\section*{Thermopower and conductivity above a power-law mobility edge}

\subsection*{Statement}

Electrons in a disordered semiconductor carry current at energies $E$ above a mobility edge $E_m$, with the transport function
\begin{equation}
\sigma(E)=\sigma_0\left(\frac{E-E_m}{kT}\right)^{p}\quad (E>E_m),\qquad \sigma(E)=0\quad (E<E_m),
\label{edge}
\end{equation}
where $\sigma_0>0$ and $p>-1$. If the electrons are non-degenerate, the conductivity and the thermopower are
\begin{equation}
\sigma=\sigma_0\,\Gamma(1+p)\,e^{-\eta},\qquad
S=-\frac{k}{e}\left(\eta+1+p\right),\qquad
\eta=\frac{E_m-E_F}{kT}.
\label{result}
\end{equation}

\subsection*{Conventions}

The elementary charge $e$ is positive, so an electron has charge $-e$. The Fermi level $E_F$ is the electrochemical potential of the electrons. All energies include the electrostatic energy. The transport function is defined by
\begin{equation}
\sigma(E)=e^2 g(E)D(E),
\label{def}
\end{equation}
where $g(E)$ is the number of states per volume and energy, spin included, and $D(E)$ is the diffusivity of an electron of energy $E$ along the $x$ axis.

A prime denotes $d/dx$. The driving field is $\mathcal F=E_F'/e$, which reduces to the electric field in a homogeneous sample at uniform temperature. Conductivity and thermopower are defined by
\begin{equation}
j=\sigma\left(\mathcal F-S\,T'\right),
\label{conv}
\end{equation}
where $j$ is the electric current density. Hence $S=\mathcal F/T'$ at $j=0$.

\subsection*{Values for a model channel}

Take a model of lightly doped amorphous InGaZnO at 300 K, with assumed parameters $E_m-E_F=$ 0.15 eV, $p=$ 1.5 and $\sigma_0=$ 100 $\mathrm{A\,V^{-1}\,cm^{-1}}$. Then $\eta=$ 5.80, and equation (\ref{result}) gives
\begin{itemize}
\item $\sigma=$ 0.402 $\mathrm{A\,V^{-1}\,cm^{-1}}$;
\item $S=$ −0.715 mV/K.
\end{itemize}
A step edge, $p=0$, with the same $\eta$ gives $S=$ −0.586 mV/K. These values belong to the model.

\subsection*{Consequences}

\paragraph{Position of the edge.} Solving the second part of equation (\ref{result}) for the edge gives
\begin{equation}
E_m-E_F=-eTS-(1+p)kT.
\label{position}
\end{equation}
Equating $-eTS$ with $E_m-E_F$ therefore overestimates the separation by $(1+p)kT$, which is 64.6 meV in the model channel.

\paragraph{Doping series.} Eliminating $\eta$ from the two parts of equation (\ref{result}) gives
\begin{equation}
\ln\frac{\sigma}{\sigma_0}=\ln\Gamma(1+p)+1+p+\frac{eS}{k}.
\label{jonker}
\end{equation}
If doping moves $E_F$ while $\sigma_0$ and $p$ stay fixed, $\ln\sigma$ is linear in $S$ with slope $e/k$. The intercept fixes the product $\sigma_0\Gamma(1+p)e^{1+p}$, so the line does not determine $\sigma_0$ and $p$ separately.

\paragraph{Temperature series.} Let $E_m-E_F$ be independent of temperature, and define the apparent activation energy
\begin{equation}
W=-\frac{d\ln\sigma}{d(1/kT)}.
\label{activation}
\end{equation}
If $\sigma_0$ is also independent of temperature, $W=E_m-E_F$, and equation (\ref{position}) gives $-eTS-W=(1+p)kT$. If instead the function $\sigma(E)$ is itself independent of temperature, then $\sigma_0=C(kT)^p$ with constant $C$. In that case $W=E_m-E_F+p\,kT$ and $-eTS-W=kT$, whatever the value of $p$. The temperature dependence of $\sigma_0$ thus affects the comparison of the two energies, although $\sigma_0$ does not appear in $S$.

The separation between $-eTS$ and $W$ widens with temperature in both cases, but more steeply for constant $\sigma_0$ than for a fixed function $\sigma(E)$. The energies are plotted against $T$ with $E_m-E_F=$ 0.15 eV and $p=$ 1.5 held fixed. At 300 K the separation is 64.6 meV for constant $\sigma_0$ and 25.9 meV for fixed $\sigma(E)$.

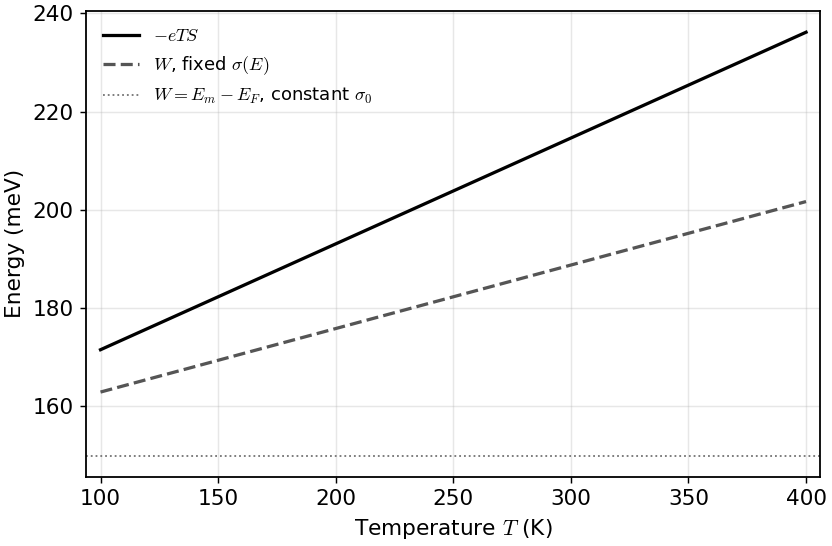

\subsection*{First derivation: current in a gradient}

\paragraph{Current at each energy.} Let $T$ and $E_F$ vary slowly along $x$. Electrons diffuse at fixed total energy, and their particle flux in the interval $dE$ is $-g(E)D(E)(\partial f/\partial x)_E\,dE$, where $f$ is the occupation of a state. This flux vanishes in equilibrium, where $f$ at fixed $E$ does not depend on $x$. Multiplication by $-e$, use of equation (\ref{def}) and integration over energy give
\begin{equation}
j=\frac1e\int_{E_m}^{\infty}\sigma(E)\left(\frac{\partial f}{\partial x}\right)_E dE.
\label{current}
\end{equation}

\paragraph{Driving terms.} The local non-degenerate occupation is $f=e^{-(E-E_F)/kT}$. Differentiation at fixed $E$ acts on $E_F(x)$ and $T(x)$:
\begin{equation}
\left(\frac{\partial f}{\partial x}\right)_E
=\frac{f}{kT}\left[E_F'+\frac{E-E_F}{T}\,T'\right].
\label{gradient}
\end{equation}
With the moments
\begin{equation}
M_n=\frac1{kT}\int_{E_m}^{\infty}\sigma(E)\,(E-E_F)^n f\,dE,
\label{moments}
\end{equation}
the current becomes
\begin{equation}
j=M_0\frac{E_F'}{e}+\frac{M_1}{eT}\,T'.
\label{linear}
\end{equation}
Comparison with equation (\ref{conv}) yields
\begin{equation}
\sigma=M_0,\qquad S=-\frac{M_1}{eT\,M_0}.
\label{coefficients}
\end{equation}

\paragraph{Integrals.} Put $u=(E-E_m)/kT$. Then $E-E_F=kT(\eta+u)$, $f=e^{-\eta}e^{-u}$ and $dE=kT\,du$. The zeroth moment is
\begin{equation}
M_0=\sigma_0e^{-\eta}\int_0^\infty u^p e^{-u}\,du
=\sigma_0\Gamma(1+p)e^{-\eta}.
\label{m0}
\end{equation}
The first moment is
\begin{equation}
M_1=kT\sigma_0e^{-\eta}\int_0^\infty(\eta+u)u^pe^{-u}\,du
=kT\sigma_0e^{-\eta}\left[\eta\,\Gamma(1+p)+\Gamma(2+p)\right].
\label{m1}
\end{equation}
Since $\Gamma(2+p)=(1+p)\Gamma(1+p)$, the ratio is $M_1/M_0=kT(\eta+1+p)$. Equation (\ref{coefficients}) then gives both parts of equation (\ref{result}).

\subsection*{Second derivation: displacements in equilibrium}

\paragraph{Fluctuation formulas.} Now let the sample, of volume $\Omega$, be in equilibrium at uniform $T$ and $E_F$. During a time $t$, electron $i$ moves by $X_i$ along $x$ and keeps its energy $E_i$. Define the displacements of charge and heat,
\begin{equation}
P=-e\sum_iX_i,\qquad Q=\sum_i(E_i-E_F)X_i.
\label{displacements}
\end{equation}
The Peltier coefficient $\Pi$ is the ratio of heat current to electric current at uniform temperature. The classical fluctuation--dissipation theorem, in its displacement form, states that
\begin{equation}
\sigma=\lim_{t\to\infty}\frac{\langle P^2\rangle}{2\Omega kTt},\qquad
\Pi\,\sigma=\lim_{t\to\infty}\frac{\langle QP\rangle}{2\Omega kTt}.
\label{fdt}
\end{equation}
The volume is taken large before the limit in time.

\paragraph{Sum over electrons.} The electrons move independently, and the mean displacement at each energy is zero, so terms with two different electrons average to zero. For one electron of energy $E$, diffusion gives $\langle X^2\rangle=2D(E)t$. The mean number of electrons in $dE$ is $\Omega g(E)f\,dE$. Therefore
\begin{equation}
\langle P^2\rangle=2\Omega t\int_{E_m}^{\infty}\sigma(E)f\,dE,\qquad
\langle QP\rangle=-\frac{2\Omega t}{e}\int_{E_m}^{\infty}(E-E_F)\,\sigma(E)f\,dE.
\label{variances}
\end{equation}
Dividing the second expression by the first gives
\begin{equation}
\Pi=-\frac1e\left(E_m-E_F+\overline{\varepsilon}\right),
\label{peltier}
\end{equation}
where $\varepsilon=E-E_m$ and the bar denotes the average with weight $\sigma(E)f$.

\paragraph{Average from a generating function.} At the temperature of the sample write $\sigma(E)=C\varepsilon^p$ with $C=\sigma_0/(kT)^p$. For an auxiliary variable $s>0$ define
\begin{equation}
Z(s)=\int_0^\infty\varepsilon^p e^{-s\varepsilon}\,d\varepsilon
=\Gamma(1+p)\,s^{-(1+p)},
\label{generating}
\end{equation}
where the second form follows from the substitution $v=s\varepsilon$. The constant $C$ does not vary with $s$. Equations (\ref{fdt}) and (\ref{variances}) give the conductivity
\begin{equation}
\sigma=\frac{C}{kT}\,e^{-\eta}Z\!\left(\frac1{kT}\right)
=\sigma_0\Gamma(1+p)e^{-\eta}.
\label{sigmatwo}
\end{equation}
The average energy above the edge follows without a second integral:
\begin{equation}
\overline{\varepsilon}=-\left.\frac{d\ln Z}{ds}\right|_{s=1/kT}=(1+p)kT.
\label{mean}
\end{equation}

\paragraph{From heat to voltage.} The Kelvin relation $S=\Pi/T$ converts equation (\ref{peltier}) into
\begin{equation}
S=-\frac{1}{eT}\left[E_m-E_F+(1+p)kT\right]
=-\frac ke(\eta+1+p),
\label{stwo}
\end{equation}
which completes the second proof.

\subsection*{What each route assumes}

\paragraph{Both routes.} The transport function has the form (\ref{edge}) with $p>-1$, which makes the integrals converge at the edge. Electrons above $E_m$ carry all the current, do not interact with each other and are non-degenerate. The lattice heat current neither drags the electrons nor correlates with their displacement.

The error of the non-degenerate form can be bounded within the first route. For the Fermi--Dirac occupation, the factor $f$ in equation (\ref{gradient}) is replaced by $-kT\,\partial f/\partial E$, which equals
\begin{equation}
\frac{e^{-(\eta+u)}}{\left[1+e^{-(\eta+u)}\right]^2}.
\label{fermi}
\end{equation}
For $u\geq0$ this lies between $(1+e^{-\eta})^{-2}e^{-(\eta+u)}$ and $e^{-(\eta+u)}$. The conductivity in equation (\ref{result}) therefore exceeds the Fermi--Dirac value by a fraction of itself smaller than $1-(1+e^{-\eta})^{-2}$, and hence smaller than $2e^{-\eta}$. In the model channel this fraction is 0.11\,\%, and the bound $2e^{-\eta}$ is 0.60\,\%.

\paragraph{First route.} The gradients are weak enough for a local temperature and a local Fermi level to define $f$. The current at each total energy is proportional to the local gradient of $f$ at that energy. The thermopower follows directly from the open-circuit condition, so neither the Kelvin relation nor the fluctuation--dissipation theorem is used.

\paragraph{Second route.} The sample is in equilibrium, and linear response connects its fluctuations to its transport coefficients. Each electron keeps its energy during an observation long enough for its motion to be diffusive. The Kelvin relation requires microscopic reversibility, here with zero magnetic field. No local occupation in a temperature gradient is needed.